Margin notes on U(n) × SU(2) duality: how four electrons in four orbitals respond

The question. A model vacancy in a tetrahedrally bonded semiconductor has n = 4 orthonormal dangling-bond orbitals and N = 4 electrons. It has C(8,4) = 70 states, where C is the binomial coefficient. How do its spin multiplets respond to an extra electron, an extra orbital, a distortion, stronger exchange, on-site repulsion or a magnetic field?

The statement to be used. The antisymmetric N-electron space of 2n spin orbitals decomposes without multiplicity as

⊕ over S of [2ᵃ 1ᵇ 0ᶜ] ⊗ (spin S),
a = N/2 − S, b = 2S, c = n − N/2 − S.   (1)

S takes every value for which a, b and c are non-negative integers. Each summand has a determinant as its highest weight state.

Beside "[2ᵃ 1ᵇ 0ᶜ]". Let f†(p,σ) create an electron of spin σ in orbital p, and measure spin in units of ħ, with projection M. The operators

E(p,q) = Σ_σ f†(p,σ) f(q,σ)

generate U(n) and commute with the total spin. A weight is a list of orbital occupations. By the highest weight theorem, each irreducible representation (irrep) of U(n) contains one vector, up to a factor, that is annihilated by all E(p,q) with p < q. Its occupations do not increase with p, and they label the irrep. The Pauli principle limits them to a twos, b ones and c zeros, with 2a + b = N and a + b + c = n.

Beside "without multiplicity". Take any state with these occupations and p < q. If p is full or q is empty, E(p,q) annihilates it. Otherwise both orbitals are singly occupied. Then E(p,q) annihilates their triplet part and turns their singlet part into a doubly occupied p. A highest weight vector therefore has every pair of open shells coupled to a triplet. Its spin function is totally symmetric, so S = b/2. The highest weight vectors of this weight form a single spin multiplet, which proves (1).

Beside "determinant". The M = S member of that multiplet has up spins in orbitals 1 to a + b and down spins in orbitals 1 to a. This is one determinant.

Beside the dimension. There are C(n, N/2 + M) C(n, N/2 − M) determinants with projection M. Each multiplet with S ≥ |M| contributes one state to this count. Subtracting the count at M = S + 1 from that at M = S gives the dimension of the irrep:

D(n,N,S) = C(n,c) C(n,a) − C(n,c−1) C(n,a−1)
= (b + 1) C(n+1,a) C(n+1,c)/(n + 1).   (2)

Binomials with a negative lower entry are zero. The second line uses (n+1−a)(n+1−c) − ac = (n+1)(b+1). Taking dimensions in (1) gives

Σ_S (2S + 1) D(n,N,S) = C(2n,N).

The vacancy has 20 singlets with (a,b,c) = (2,0,2), 15 triplets with (1,2,1) and 1 quintet with (0,4,0). Weighted by 2S + 1, they add up to 70. Each change below starts afresh from this vacancy.

Change 1: add an electron. Reasoning: C(2n,N) peaks at half filling, so the space shrinks, by the factor (2n − N)/(N + 1) = 4/5. Since b has the parity of N, the spins become half-integer.

Calculation: (2) gives 20 doublets and 4 quartets, or 56 states. Removing an electron gives the same counts, because N → 2n − N interchanges a and c, and (2) is symmetric in them.

Change 2: add an empty orbital. Reasoning: a and b stay fixed while c rises by one. With x = n + 1 − N/2, (2) gives

D(n+1,N,S)/D(n,N,S) = (n + 1)(n + 2)/[x(x + 1) − S(S + 1)].

Every irrep grows, and the highest spin grows by the largest factor.

Calculation: the factors for S = 0, 1, 2 are 2.5, 3.0 and 5.0. There are now 50 singlets, 45 triplets and 5 quintets, or 210 states.

Beside "highest weight": why it also means lowest energy. Take the model Hamiltonian

H = Σ h(p,q) E(p,q) − J Ŝ²,

with a spin-independent Hermitian matrix h and an exchange constant J > 0. Orbital rotations belong to U(n) and leave each summand of (1) in place. We may therefore use the eigenorbitals of h, ordered so that ε₁ ≤ ε₂ ≤ ε₃ ≤ ε₄. The whole irrep is generated from its highest weight vector by operators E(q,p) with q > p. Each moves an electron to a level at least as high, while Ŝ² is constant in the summand. The highest weight determinant is thus a lowest eigenstate of its spin, with energy W_S:

W₀ = 2ε₁ + 2ε₂,
W₁ = 2ε₁ + ε₂ + ε₃ − 2J,
W₂ = ε₁ + ε₂ + ε₃ + ε₄ − 6J.

Define the singlet–triplet gap as

Δ = W₁ − W₀ = ε₃ − ε₂ − 2J.   (3)

In the dangling-bond basis let h have zero diagonal, elements −(t + δ) within the bond pairs 1–2 and 3–4, and −t between all other bonds, with |δ| < t. Its eigenvectors and levels are

u₁ = (1, 1, 1, 1)/2: −3t − δ,
u₂ = (1, 1, −1, −1)/2: t − δ,
u₃ = (1, −1, 1, −1)/2 and u₄ = (1, −1, −1, 1)/2: t + δ.

Assume t = 500 meV, δ = 100 meV and J = 40 meV; all energies below belong to this model. For δ > 0, (3) gives Δ = 2δ − 2J, here 120 meV, and the ground state is a singlet.

Change 3: alter the distortion δ. Reasoning: forming the triplet promotes one electron from the second level to the third. Raising a positive δ separates these levels at the rate 2, so Δ rises. For negative δ the degenerate pair u₃, u₄ supplies both levels. Promotion then costs nothing, and Δ = −2J regardless of the size of δ.

Calculation: an assumed δ = 150 meV gives Δ = 220 meV. Reversing the distortion to an assumed δ = −100 meV gives Δ = −80 meV and a triplet ground state.

Altering the distortion in (3) traces out the gap plotted here against δ, at fixed t = 500 meV and J = 40 meV, with the three calculated cases marked. For negative δ the second and third levels coincide and Δ stays at −2J, while for positive δ it rises with slope 2. The ground state changes from triplet to singlet at δ = J, where the promotion cost 2δ equals the exchange gain 2J.

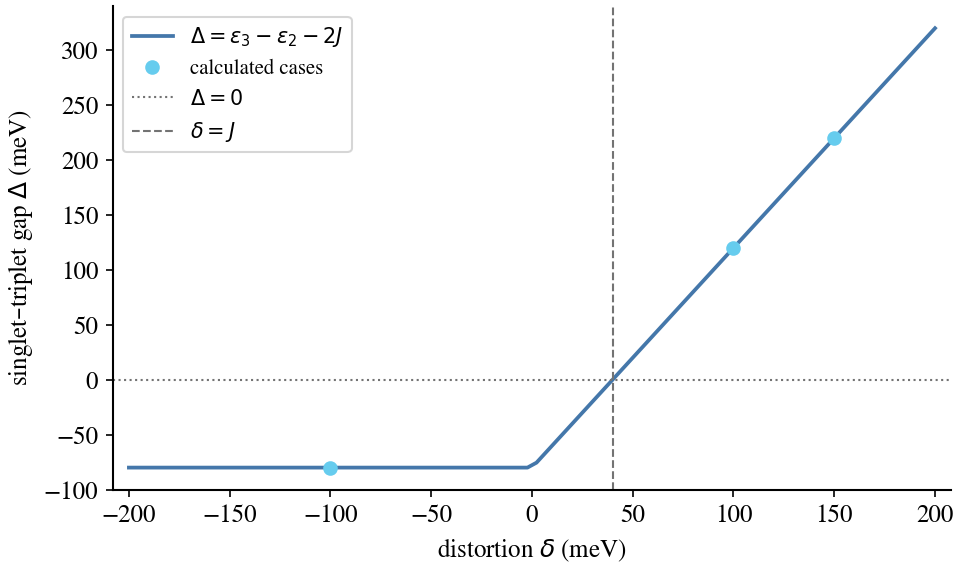

Change 4: raise J. Reasoning: Ŝ² is constant in each summand, so no eigenstate changes. Singlets stay put, triplets fall at the rate 2 and the quintet falls at the rate 6.

Calculation: an assumed J = 60 meV lowers Δ to 80 meV. The triplet becomes the ground state at J = δ. Since W₂ − W₁ = 4t + 2δ − 4J, the quintet takes over at J = t + δ/2 = 550 meV.

Change 5: add on-site repulsion. Let each doubly occupied dangling bond cost U > 0. In the bond basis this term is (U/2) Σ_p E(p,p)[E(p,p) − 1]. It is built from generators, so it conserves S and keeps the block sizes (2).

Reasoning: each uᵢ has probability 1/4 on each bond. The highest weight determinant therefore puts (a + b)/4 up electrons and a/4 down electrons on each of the four bonds. Its first-order shift is Ua(a + b)/4, which is U for the singlet, 3U/4 for the triplet and zero for the quintet. The triplet's choice between u₃ and u₄ causes no mixing: at M = 1 its down electron is spread evenly, so the term acts as 3U/4 times the identity on that pair. Thus Δ falls by U/4 to first order.

Calculation: for an assumed U = 100 meV the predicted change is −25 meV. Diagonalising the Hamiltonian in the 36 determinants with M = 0 and sorting the levels by spin gives −21.4 meV, of the same sign and smaller magnitude.

Change 6: apply a magnetic field B. Let it couple to the spin alone, through g μ_B B Ŝ_z, where μ_B is the Bohr magneton and g = 2 is assumed.

Reasoning: this term acts on the second factor in (1). It leaves every orbital function unchanged and splits each multiplet into 2S + 1 equally spaced levels. The singlet stays put and the M = −1 triplet component falls, so the gap between them shrinks by g μ_B B.

Calculation: at B = 1 T the gap shrinks by 0.116 meV.